\section*{Premises and claim}

\textbf{Lecturer.} Take a block of $N$ sites $\mathbf r$ of a rigid Bravais lattice, each holding one atom, A or B, in fractions $c_A$ and $c_B=1-c_A$, both nonzero. In an fcc lattice of cube edge $a$, sites are separated by $\mathbf R_{lmn}=(a/2)(l,m,n)$, with integers of even sum. All atoms of a species have the same scattering amplitude, $f_A$ or $f_B$, which may be complex and depend on the scattering vector $\mathbf Q$. For single (kinematic) scattering from a frozen configuration, the intensity is $|F|^2$, where
\begin{equation}
F(\mathbf Q)=\sum_{\mathbf r}f_{\mathbf r}\,e^{i\mathbf Q\cdot\mathbf r}.
\label{eq:amp}
\end{equation}

\textbf{Student.} A block has edges, so it contains fewer distant pairs than close ones. How do you count them?

\textbf{Lecturer.} I impose periodic boundaries and restrict $\mathbf Q$ to values for which $e^{i\mathbf Q\cdot\mathbf r}$ has the periods of the block. Each of the $N$ separations $\mathbf R$ then occurs $N$ times. Write $\mathbf Q=\mathbf G+\mathbf k$, with $\mathbf G$ a reciprocal lattice vector and $\mathbf k$ one of the $N$ allowed vectors of the first Brillouin zone. The orthogonality relations are
\begin{equation}
\sum_{\mathbf R}e^{i\mathbf Q\cdot\mathbf R}=N\delta_{\mathbf k,0},
\qquad
\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf R}=N\delta_{\mathbf R,0}.
\label{eq:orth}
\end{equation}
Let $P(\mathbf R)$ be the probability that the site at $\mathbf R$ from an A atom holds a B atom. The Warren--Cowley parameter, written $\alpha_{\mathbf R}$ or $\alpha_{lmn}$, is
\begin{equation}
\alpha_{\mathbf R}=1-\frac{P(\mathbf R)}{c_B}.
\label{eq:def}
\end{equation}
Since $P(0)=0$, we have $\alpha_{000}=1$. Clustering means a positive value for nearest neighbours, that is, a deficit of unlike pairs.

With $\bar f=c_Af_A+c_Bf_B$ and $\Delta f=f_A-f_B$, I claim that the intensity is a Bragg term plus a short-range-order term:
\begin{equation}
I=N^2|\bar f|^2\delta_{\mathbf k,0}+I_{\mathrm{SRO}},
\qquad
I_{\mathrm{SRO}}=Nc_Ac_B|\Delta f|^2\,\alpha(\mathbf k),
\label{eq:main}
\end{equation}
\begin{equation}
\alpha(\mathbf k)=\sum_{lmn}\alpha_{lmn}\cos(\mathbf Q\cdot\mathbf R_{lmn}).
\label{eq:series}
\end{equation}
The series depends on $\mathbf Q$ through $\mathbf k$ because $e^{i\mathbf G\cdot\mathbf R}=1$. With $c_{\mathrm{minor}}$ and $c_{\mathrm{major}}$ the smaller and larger fractions, I also claim
\begin{equation}
\frac1N\sum_{\mathbf k}\alpha(\mathbf k)=\alpha_{000}=1,
\qquad
\alpha(\mathbf k)\ge0,
\qquad
-\frac{c_{\mathrm{minor}}}{c_{\mathrm{major}}}\le\alpha_{lmn}\le1.
\label{eq:rules}
\end{equation}

\section*{First route: pair probabilities}

\textbf{Lecturer.} Take an ensemble of configurations whose probabilities are unchanged by lattice translations, and set $I=\langle|F|^2\rangle$. Let $p_{XY}(\mathbf R)$ be the probability of species $X$ at $\mathbf r$ and $Y$ at $\mathbf r+\mathbf R$. By definition $p_{AB}=c_AP=c_Ac_B(1-\alpha_{\mathbf R})$.

\textbf{Student.} There are four pair probabilities. Why should one parameter fix them all?

\textbf{Lecturer.} Each end of the pair is A with probability $c_A$, so $p_{AA}+p_{AB}=p_{AA}+p_{BA}=c_A$, and the four add to one. Hence
\begin{equation}
\begin{aligned}
p_{AB}=p_{BA}&=c_Ac_B(1-\alpha_{\mathbf R}),\\
p_{AA}&=c_A^2+c_Ac_B\alpha_{\mathbf R},\\
p_{BB}&=c_B^2+c_Ac_B\alpha_{\mathbf R}.
\end{aligned}
\label{eq:pairs}
\end{equation}
Weighting the four products of amplitudes gives
\begin{equation}
\begin{aligned}
\langle f_{\mathbf r+\mathbf R}f_{\mathbf r}^*\rangle
&=p_{AA}|f_A|^2+p_{BB}|f_B|^2+p_{AB}(f_Af_B^*+f_Bf_A^*)\\
&=|\bar f|^2+c_Ac_B|\Delta f|^2\alpha_{\mathbf R}.
\end{aligned}
\label{eq:product}
\end{equation}
The squared modulus of \eqref{eq:amp} is a double sum over sites, in which each separation occurs $N$ times:
\begin{equation}
I=N\sum_{\mathbf R}\left(|\bar f|^2+c_Ac_B|\Delta f|^2\alpha_{\mathbf R}\right)e^{i\mathbf Q\cdot\mathbf R}.
\end{equation}
By \eqref{eq:orth}, the first part is the Bragg term.

\textbf{Student.} You promised cosines. Are you assuming that the arrangement of atoms is centrosymmetric?

\textbf{Lecturer.} No: translating a pair gives $p_{AB}(-\mathbf R)=p_{BA}(\mathbf R)$, which equals $p_{AB}(\mathbf R)$ by \eqref{eq:pairs}. Thus $\alpha_{-\mathbf R}=\alpha_{\mathbf R}$, the sines cancel, and \eqref{eq:main} and \eqref{eq:series} follow. Averaging \eqref{eq:series} over the zone removes every term with $\mathbf R\ne0$, by \eqref{eq:orth}, and leaves $\alpha_{000}=1$. Independent occupation of the sites gives $\alpha(\mathbf k)=1$ throughout, so correlations redistribute $\alpha(\mathbf k)$ without changing its mean.

\textbf{Student.} A cosine series can be negative. What stops this one?

\textbf{Lecturer.} The mean amplitude is $\langle F\rangle=N\bar f\delta_{\mathbf k,0}$, so the Bragg term is $|\langle F\rangle|^2$ and the remainder is a variance:
\begin{equation}
I_{\mathrm{SRO}}=\langle|F-\langle F\rangle|^2\rangle\ge0.
\label{eq:var}
\end{equation}
Since $\alpha(\mathbf k)$ does not depend on the amplitudes, we may choose $\Delta f\ne0$ and conclude that $\alpha(\mathbf k)\ge0$.

For the last claim, require the probabilities \eqref{eq:pairs} to be nonnegative. From $p_{AB}$ we get $\alpha_{\mathbf R}\le1$, from $p_{AA}$ we get $\alpha_{\mathbf R}\ge-c_A/c_B$, and from $p_{BB}$ we get $\alpha_{\mathbf R}\ge-c_B/c_A$. The stricter lower bound is $-c_{\mathrm{minor}}/c_{\mathrm{major}}$.

\section*{Second route: concentration waves}

\textbf{Student.} My crystal is one configuration. Can you do without the ensemble?

\textbf{Lecturer.} Yes: put $\sigma_{\mathbf r}=1$ on its A sites and $0$ on its B sites, and let $c_A=N_A/N$, where $N_A$ counts its A atoms. Expand the occupation in waves:
\begin{equation}
\sigma_{\mathbf r}-c_A=\sum_{\mathbf k}w(\mathbf k)e^{-i\mathbf k\cdot\mathbf r},
\qquad
w(\mathbf k)=\frac1N\sum_{\mathbf r}(\sigma_{\mathbf r}-c_A)e^{i\mathbf k\cdot\mathbf r}.
\end{equation}
Since $f_{\mathbf r}=\bar f+\Delta f\,(\sigma_{\mathbf r}-c_A)$, the amplitude is
\begin{equation}
F=N\bar f\,\delta_{\mathbf k,0}+N\Delta f\,w(\mathbf k).
\label{eq:linear}
\end{equation}
The definition of $c_A$ makes $w(0)=0$, so the two terms do not interfere:
\begin{equation}
|F|^2=N^2|\bar f|^2\delta_{\mathbf k,0}+Nc_Ac_B|\Delta f|^2S(\mathbf k),
\qquad
S(\mathbf k)=\frac{N|w(\mathbf k)|^2}{c_Ac_B}.
\label{eq:spectrum}
\end{equation}
The spectrum $S$ is nonnegative by construction, and it is even because $\sigma_{\mathbf r}$ is real. Parseval's theorem and $\sigma_{\mathbf r}^2=\sigma_{\mathbf r}$ give
\begin{equation}
\sum_{\mathbf k}|w(\mathbf k)|^2=\frac1N\sum_{\mathbf r}(\sigma_{\mathbf r}-c_A)^2=c_Ac_B,
\end{equation}
so the zone average of $S$ is one.

\textbf{Student.} That spectrum says nothing yet about neighbours. Why is it the series \eqref{eq:series}?

\textbf{Lecturer.} Shift the configuration by $\mathbf R$ and count the sites at which it differs from the original:
\begin{equation}
D(\mathbf R)=\sum_{\mathbf r}(\sigma_{\mathbf r+\mathbf R}-\sigma_{\mathbf r})^2.
\end{equation}
The shift conserves the number of A atoms, so changes from A to B are as numerous as changes from B to A. Read $P(\mathbf R)$ as the fraction of A atoms that have a B atom at $\mathbf R$; then
\begin{equation}
D=2N_AP=2Nc_Ac_B(1-\alpha_{\mathbf R}).
\label{eq:count}
\end{equation}
The shift also multiplies each wave by $e^{-i\mathbf k\cdot\mathbf R}$, so Parseval's theorem gives
\begin{equation}
D=N\sum_{\mathbf k}|w(\mathbf k)|^2\,|e^{-i\mathbf k\cdot\mathbf R}-1|^2
=2c_Ac_B\sum_{\mathbf k}S(\mathbf k)\,[1-\cos(\mathbf k\cdot\mathbf R)].
\end{equation}
Equate the two and use the zone average of $S$:
\begin{equation}
\alpha_{\mathbf R}=\frac1N\sum_{\mathbf k}S(\mathbf k)\cos(\mathbf k\cdot\mathbf R).
\label{eq:inverse}
\end{equation}
Multiplying by $\cos(\mathbf k'\cdot\mathbf R)$ and summing over $\mathbf R$ yields $\alpha(\mathbf k')=[S(\mathbf k')+S(-\mathbf k')]/2=S(\mathbf k')$. Equation \eqref{eq:spectrum} is therefore \eqref{eq:main}, and the sum rule and positivity carry over from $S$.

\textbf{Student.} But \eqref{eq:inverse} with $S\ge0$ gives $|\alpha_{\mathbf R}|\le1$. Where is the composition in the lower bound?

\textbf{Lecturer.} Every mismatch involves one minority atom, either in the original or in the shifted copy. Each copy has $Nc_{\mathrm{minor}}$ of them, so $0\le D\le2Nc_{\mathrm{minor}}$. With \eqref{eq:count} this becomes
\begin{equation}
0\le1-\alpha_{\mathbf R}\le\frac{1}{c_{\mathrm{major}}},
\end{equation}
and $1-1/c_{\mathrm{major}}=-c_{\mathrm{minor}}/c_{\mathrm{major}}$ completes \eqref{eq:rules}.

\section*{What each route assumes}

\textbf{Student.} Have you hidden thermal equilibrium, or a short range of the correlations, in either argument?

\textbf{Lecturer.} Neither argument uses an energy, a temperature or a decay of $\alpha_{\mathbf R}$. Both use kinematic scattering and undisplaced atoms in \eqref{eq:amp}, and periodic boundaries in \eqref{eq:orth}. Both need two species with one amplitude each: the first in \eqref{eq:product}, the second in \eqref{eq:linear}. The sum rule concerns $I_{\mathrm{SRO}}$ divided by $Nc_Ac_B|\Delta f|^2$, with $\Delta f\ne0$ taken at each $\mathbf Q$.

The first route further assumes a translation-invariant ensemble, lets $N_A$ fluctuate, and gives a mean intensity. The second assumes no statistics: it takes $c_A$ and $P$ as counts in one configuration and gives that configuration's intensity.

\textbf{Student.} Then they disagree at the zone centre, where your second route forces $\alpha(\mathbf k)$ to vanish.

\textbf{Lecturer.} Put $f_A=1$, $f_B=0$ and $\mathbf Q=0$ in \eqref{eq:var}, so that $F=N_A$. The first route then gives
\begin{equation}
\alpha(\mathbf k=0)=\sum_{\mathbf R}\alpha_{\mathbf R}
=\frac{\langle N_A^2\rangle-\langle N_A\rangle^2}{Nc_Ac_B}.
\label{eq:centre}
\end{equation}
This vanishes when $N_A$ is fixed, in agreement with the second route.

\textbf{Student.} Is positivity then a separate condition, or do the bounds on $\alpha_{lmn}$ imply it?

\textbf{Lecturer.} Test that on a model of clustering Cu--Ni, with A for Ni and B for Cu, on an fcc block at least two cubic cells wide in each direction. Assume that the twelve nearest neighbours share one value $\alpha_{110}$ and that all more distant parameters vanish. The four sites $(0,0,0)$, $(1,1,0)$, $(1,0,1)$ and $(0,1,1)$, in units of $a/2$, form a tetrahedron whose ordered differences give each nearest-neighbour vector once. Let $t$ be the sum of $e^{i\mathbf k\cdot\mathbf r}$ over these sites, with $\mathbf k=(2\pi/a)(h_1,h_2,h_3)$. Then
\begin{equation}
\begin{aligned}
\alpha(\mathbf k)&=1+\alpha_{110}(|t|^2-4)\\
&=1+4\alpha_{110}(\cos\pi h_1\cos\pi h_2+\cos\pi h_2\cos\pi h_3+\cos\pi h_3\cos\pi h_1).
\end{aligned}
\end{equation}
Here $|t|^2$ ranges from $0$ at the zone-boundary point $(1,0,0)$ to $16$ at the centre. Positivity therefore demands $-1/12\le\alpha_{110}\le1/4$. The value $1/2$ satisfies the pair bounds yet gives $\alpha(\mathbf k)=-1$ at $(1,0,0)$, so positivity is a separate condition.

\textbf{Student.} Those conditions are necessary, but does any ensemble have such parameters?

\textbf{Lecturer.} Divide the lattice into these tetrahedra, one per cubic cell, choosing at random among the four translated divisions. Treat each tetrahedron independently: with probability $\eta$ fill it with a single species, and otherwise fill its sites independently, drawing Ni with probability $c_A$ in either case. A given nearest-neighbour pair shares a tetrahedron in one division out of four, and more distant pairs share none. Hence $\alpha_{110}=\eta/4$, and every value from $0$ to $1/4$ is realised.

For a Ni fraction $c_A=0.4$, the pair bound is $\alpha_{lmn}\ge -0.667$. An assumed $\alpha_{110}=0.1$ corresponds to $\eta=0.40$. A Ni atom in this model has on average $12(c_A+c_B\alpha_{110})=5.52$ Ni neighbours, against $4.80$ for independent occupation. The normalised intensity $\alpha(\mathbf k)$ is $2.20$ at the zone centre and $0.600$ at $(1,0,0)$, with zone average one. By \eqref{eq:centre}, the variance of the number of Ni atoms in this ensemble is $2.20$ times that for independent occupation.

The normalised intensity $\alpha(\mathbf k)$ is plotted from the zone centre to $(1,0,0)$ for five values of $\alpha_{110}$, with all more distant parameters zero. Clustering, as for the assumed $\alpha_{110}=0.1$, moves intensity from the zone boundary to the centre. The curves for the limits $-1/12$ and $1/4$ touch zero at the centre and at $(1,0,0)$ respectively, while the curve for $1/2$ turns negative near the boundary, although that value satisfies the pair bounds.

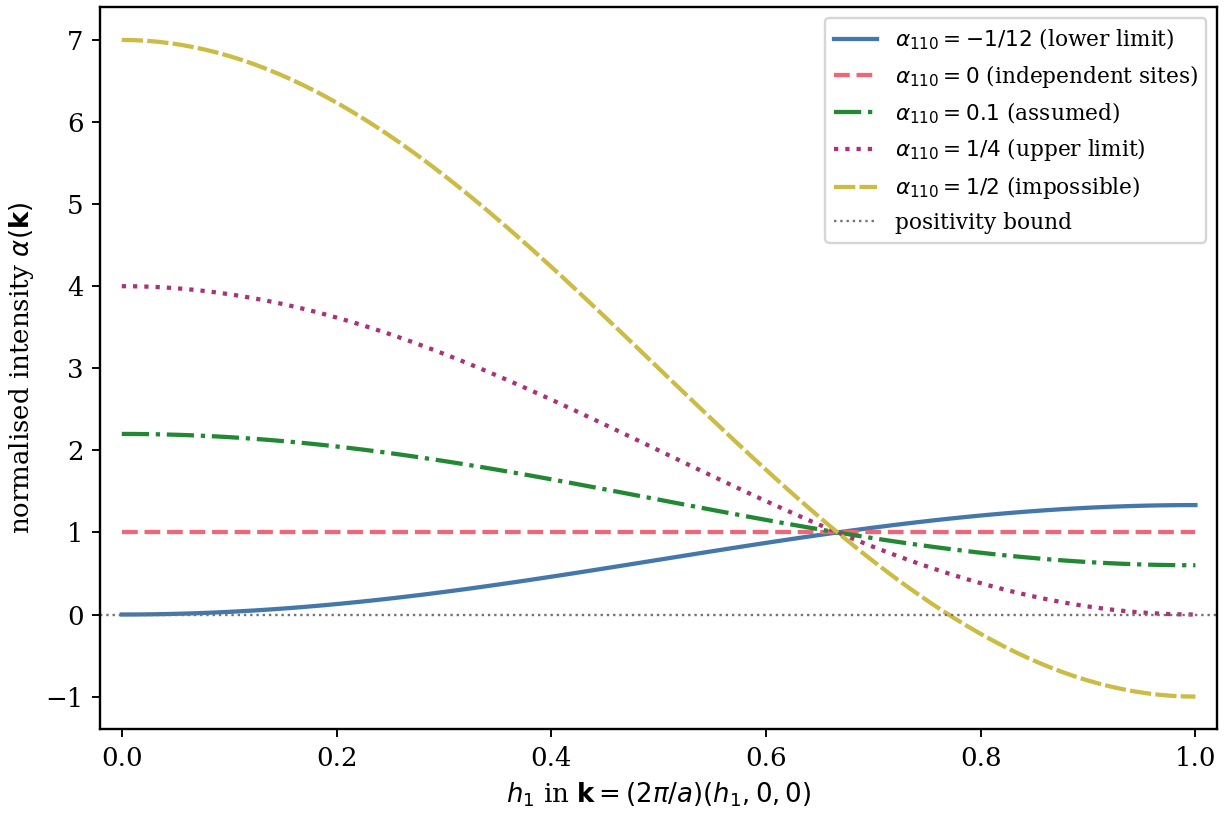

